# Pressure piling in two connected exhaust plenums

Two exhaust plenums, joined by a duct, hold the same premixed hydrogen-air at absolute pressure $P_0$ and temperature $T_0$. Ignition occurs in plenum 1. The expanding burned gas pushes unburned mixture through the duct and raises the pressure in plenum 2 to $P_1$ before the flame arrives there. Plenum 2 then burns as a closed volume, and its peak pressure is

$$P_2 = P_1 + (P_{\max}-P_0)\left(\frac{P_1}{P_0}\right)^{1/\gamma}.$$

Here $P_{\max}$ is the peak pressure when the same mixture burns in a single closed plenum from $P_0$ and $T_0$. All pressures are absolute. "Peak" means the uniform pressure at complete combustion, with the gas at rest.

## Gas model and symbols

Unburned and burned gas are ideal, with constant heat capacities and a common ratio $\gamma = c_p/c_v$. Let $v$ be the volume per unit mass. Since $Pv = R_sT$ and $c_v = R_s/(\gamma-1)$, with $R_s$ the gas constant per unit mass, the thermal energy per unit mass is

$$c_vT = \frac{Pv}{\gamma-1}.$$

Let $q$ be the chemical energy released per unit mass of mixture, referred to the zero of this thermal energy. It is the same for every initial state. The internal energies per unit mass are then

$$u_{\text{unburned}} = \frac{Pv}{\gamma-1}+q, \qquad u_{\text{burned}} = \frac{Pv}{\gamma-1}.$$

Adding $Pv$ gives the enthalpies

$$h_{\text{unburned}} = \frac{\gamma Pv}{\gamma-1}+q, \qquad h_{\text{burned}} = \frac{\gamma Pv}{\gamma-1}.$$

The value of $R_s$ may change on burning, because these expressions contain $Pv$ and $\gamma$ but not $R_s$ by itself. A change in the number of moles is therefore allowed.

## Route 1: energy balance on the plenum

This route draws a fixed boundary around plenum 2 and counts the mass and energy that cross it. It does not follow the flame.

**Step 1: filling before ignition.** Plenum 2 has volume $V_2$ and contains a mass $m$ of unburned gas at pressure $P$. Its internal energy is

$$U = \frac{PV_2}{\gamma-1}+mq.$$

A mass $dm$ enters through the duct in the same state as the gas already inside, so its specific volume is $v=V_2/m$. The walls pass no heat and do no work. The energy gained equals the enthalpy carried in:

$$\frac{V_2\,dP}{\gamma-1}+q\,dm = \left(\frac{\gamma P}{\gamma-1}\frac{V_2}{m}+q\right)dm.$$

The terms in $q$ cancel, which leaves

$$\frac{dP}{P}=\gamma\,\frac{dm}{m}.$$

Integration from mass $m_0$ at $P_0$ to mass $m_1$ at $P_1$ gives

$$\frac{m_1}{m_0}=\left(\frac{P_1}{P_0}\right)^{1/\gamma}.$$

**Step 2: burning the enlarged charge.** From ignition onward, no gas crosses the boundary. Energy is conserved between the start and the end of combustion:

$$\frac{P_1V_2}{\gamma-1}+m_1q=\frac{P_2V_2}{\gamma-1}.$$

The right side holds even if the burned gas has an uneven temperature. At uniform pressure, the sum of $Pv\,dm$ over all the gas is $PV_2$, whatever the distribution of $v$. Hence

$$P_2-P_1=(\gamma-1)\frac{q\,m_1}{V_2}.$$

**Step 3: eliminating the heat release.** The same balance for the uncompressed charge $m_0$ reads

$$P_{\max}-P_0=(\gamma-1)\frac{q\,m_0}{V_2}.$$

Dividing the two pressure rises gives

$$\frac{P_2-P_1}{P_{\max}-P_0}=\frac{m_1}{m_0}=\left(\frac{P_1}{P_0}\right)^{1/\gamma},$$

which is the stated result. The pressure rise grows in proportion to the mass of fuel mixture packed into the fixed volume.

## Route 2: following parcels through the flame

This route follows small parcels of gas. It requires their volumes to add up to the volume of the plenum, and it uses no energy balance on the plenum as a whole.

**Step 1: compression of one parcel.** For a parcel that changes volume reversibly without heat exchange or reaction, $du=-P\,dv$. With the gas model this becomes

$$\frac{P\,dv+v\,dP}{\gamma-1}=-P\,dv
\quad\Longrightarrow\quad
\frac{dP}{P}+\gamma\frac{dv}{v}=0.$$

Thus $Pv^\gamma$ is constant for the parcel. This holds for unburned parcels and, after the flame has passed, for burned ones.

**Step 2: passage through the flame.** Let combustion in a closed plenum start from a general state $(P_s,v_s)$. An unburned parcel at the later pressure $p$ has specific volume

$$v_u(p)=v_s\left(\frac{P_s}{p}\right)^{1/\gamma}.$$

The flame is thin, and the pressure is the same on both sides. With kinetic energy left out, the parcel keeps its enthalpy as it burns:

$$\frac{\gamma p\,v_b}{\gamma-1}=\frac{\gamma p\,v_u}{\gamma-1}+q
\quad\Longrightarrow\quad
v_b(p)=v_u(p)+\frac{(\gamma-1)q}{\gamma p}.$$

**Step 3: adding the volumes.** Let $x$ be the burned mass fraction and $P(x)$ the pressure at that stage. A parcel that burned at an earlier fraction $x'$, when the pressure was $p=P(x')$, has since been compressed to the volume $v_b(p)(p/P)^{1/\gamma}$. The mean specific volume of the closed charge remains $v_s$, so

$$v_s=(1-x)\,v_u(P)+\int_0^x v_b(p)\left(\frac{p}{P}\right)^{1/\gamma}dx'.$$

Multiply by $P^{1/\gamma}$ and insert $v_u$ and $v_b$. The terms containing $v_sP_s^{1/\gamma}$ have total weight $(1-x)+x=1$, and therefore

$$v_sP^{1/\gamma}=v_sP_s^{1/\gamma}+\frac{(\gamma-1)q}{\gamma}\int_0^x p^{\,1/\gamma-1}\,dx'.$$

**Step 4: the pressure law.** Differentiation with respect to $x$ gives

$$\frac{v_s}{\gamma}P^{1/\gamma-1}\frac{dP}{dx}=\frac{(\gamma-1)q}{\gamma}P^{1/\gamma-1}.$$

The common factor cancels. The pressure rises linearly with burned mass:

$$P(x)=P_s+\frac{(\gamma-1)q}{v_s}\,x.$$

**Step 5: two starting states.** Set $x=1$. A start from $(P_0,v_0)$ ends at $P_{\max}$, and a start from $(P_1,v_1)$ ends at $P_2$:

$$P_{\max}-P_0=\frac{(\gamma-1)q}{v_0},\qquad
P_2-P_1=\frac{(\gamma-1)q}{v_1}.$$

Step 1 links the two starting volumes through $v_0/v_1=(P_1/P_0)^{1/\gamma}$. Division of the two pressure rises again gives

$$P_2=P_1+(P_{\max}-P_0)\left(\frac{P_1}{P_0}\right)^{1/\gamma}.$$

## What each route assumes

Both routes use the gas model above, the same mixture in both plenums, complete combustion, rigid walls without heat loss, no reaction in plenum 2 before $P_1$ is reached, and no venting. Both also take plenum 2 as closed from its ignition to its peak. Their other premises differ.

| Point | Route 1 | Route 2 |
|---|---|---|
| Compression | Entering gas has the same state as the gas inside | Each parcel is compressed reversibly |
| Conservation law for burning | Energy of the whole plenum | Enthalpy of each parcel, plus total volume |
| Pressure during burning | Need not be uniform on the way to the final state | Uniform at every stage |
| Flame | No structure specified | Thin, with kinetic energy left out |
| Additional result | Mass packed into plenum 2 | Pressure at every burned fraction |

## A worked case

Take $P_0=$ 100 kPa, $T_0=$ 300 K and a precompression to $P_1=$ 300 kPa. The model mixture has an assumed $\gamma=$ 1.4 and an assumed $P_{\max}=$ 700 kPa. The results below belong to this model.

1. The mass in plenum 2 grows by the factor $(P_1/P_0)^{1/\gamma}=$ 2.19.
2. The temperature before ignition follows from $T\propto Pv$. It is $T_1=T_0(P_1/P_0)^{(\gamma-1)/\gamma}=$ 411 K.
3. The pressure rise on burning is 1315 kPa.
4. The peak is $P_2=$ 1615 kPa.

Two shortcuts bracket this value. Adding the original pressure rise to $P_1$ gives 900.0 kPa, which is too low because it ignores the added mass. Multiplying $P_1$ by the original ratio $P_{\max}/P_0$ gives 2100 kPa, which is too high because it ignores the heating during compression. For $P_1>P_0$ and $\gamma>1$, the order follows from

$$1<\left(\frac{P_1}{P_0}\right)^{1/\gamma}<\frac{P_1}{P_0}.$$

The three estimates of the peak coincide at $P_1=P_0$ and then separate, with the piling formula between the two shortcuts and the gaps on both sides widening as $P_1$ rises. The curves give the peak pressure in plenum 2 against the precompression $P_1$, with $P_0=$ 100 kPa, $P_{\max}=$ 700 kPa and $\gamma=$ 1.4 held fixed.

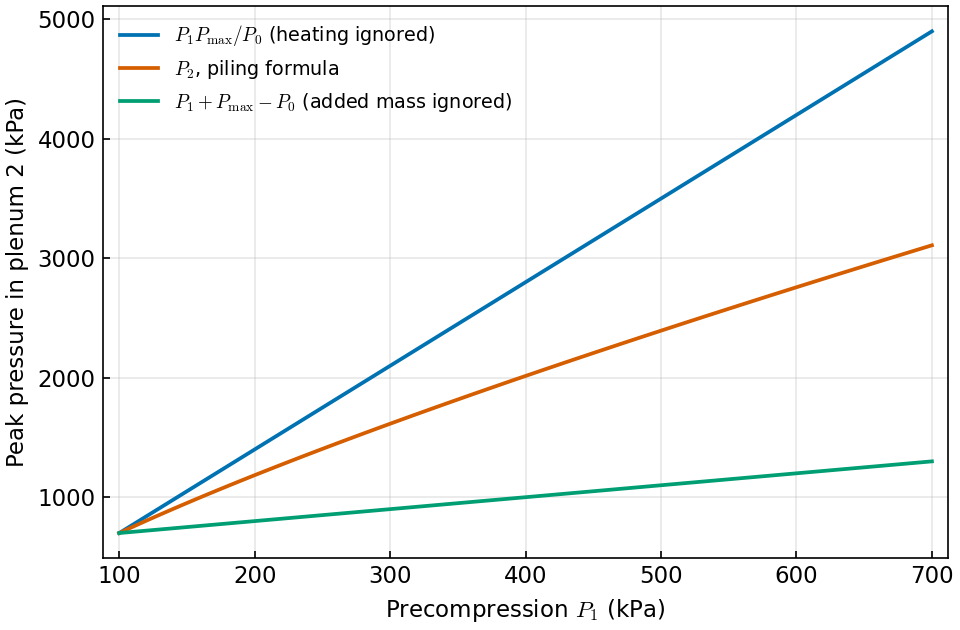

The formula can also be solved for the permitted precompression. If the peak in plenum 2 must not exceed 1000 kPa, the model requires $P_1$ to stay at or below 160 kPa. The sensitivity is

$$\frac{dP_2}{dP_1}=1+\frac{P_{\max}-P_0}{\gamma P_0}\left(\frac{P_1}{P_0}\right)^{1/\gamma-1}.$$

At the start of precompression it equals 5.29. A small increase in $P_1$ is therefore multiplied by this factor in the peak.

## Estimating the precompression from the volumes

The linear pressure law also gives $P_1$ if three further premises hold: the pressure is equal in both plenums until the flame reaches the duct, the flame consumes all of plenum 1 before it enters the duct, and the duct has no volume of its own.

Let $\varphi=V_2/(V_1+V_2)$ be the share of the total volume in plenum 2. Applied to the connected pair, the linear law gives the unburned mass fraction at pressure $P_1$ as $(P_{\max}-P_1)/(P_{\max}-P_0)$. All this unburned gas is in plenum 2, where its density has risen by $(P_1/P_0)^{1/\gamma}$. Hence

$$\frac{P_{\max}-P_1}{P_{\max}-P_0}=\varphi\left(\frac{P_1}{P_0}\right)^{1/\gamma}.$$

The left side falls with $P_1$ and the right side rises, so there is one solution between $P_0$ and $P_{\max}$. Inserting this relation into the piling formula gives

$$P_2=P_1+\frac{P_{\max}-P_1}{\varphi}.$$

For the model mixture:

| Volume share $\varphi$ | $P_1$ (kPa) | $P_2$ (kPa) |
|---:|---:|---:|
| 0.5 | 203 | 1197 |
| 0.2 | 385 | 1958 |
| 0.1 | 508 | 2425 |

A smaller second plenum has a higher precompression and a higher peak. As $\varphi$ approaches zero, $P_1$ approaches $P_{\max}$ and the peak approaches 3109 kPa in this model.

Rearranging the last formula shows where the excess pressure comes from:

$$(1-\varphi)P_1+\varphi P_2=P_{\max}.$$

With plenum 1 still at $P_1$, the volume-weighted mean pressure is $P_{\max}$. Piling creates no additional energy. It concentrates the remaining heat release in plenum 2, whose peak exceeds $P_{\max}$ while plenum 1 lies below it. Under these premises, a plenum rated for $P_{\max}$ alone is not rated for the piled peak.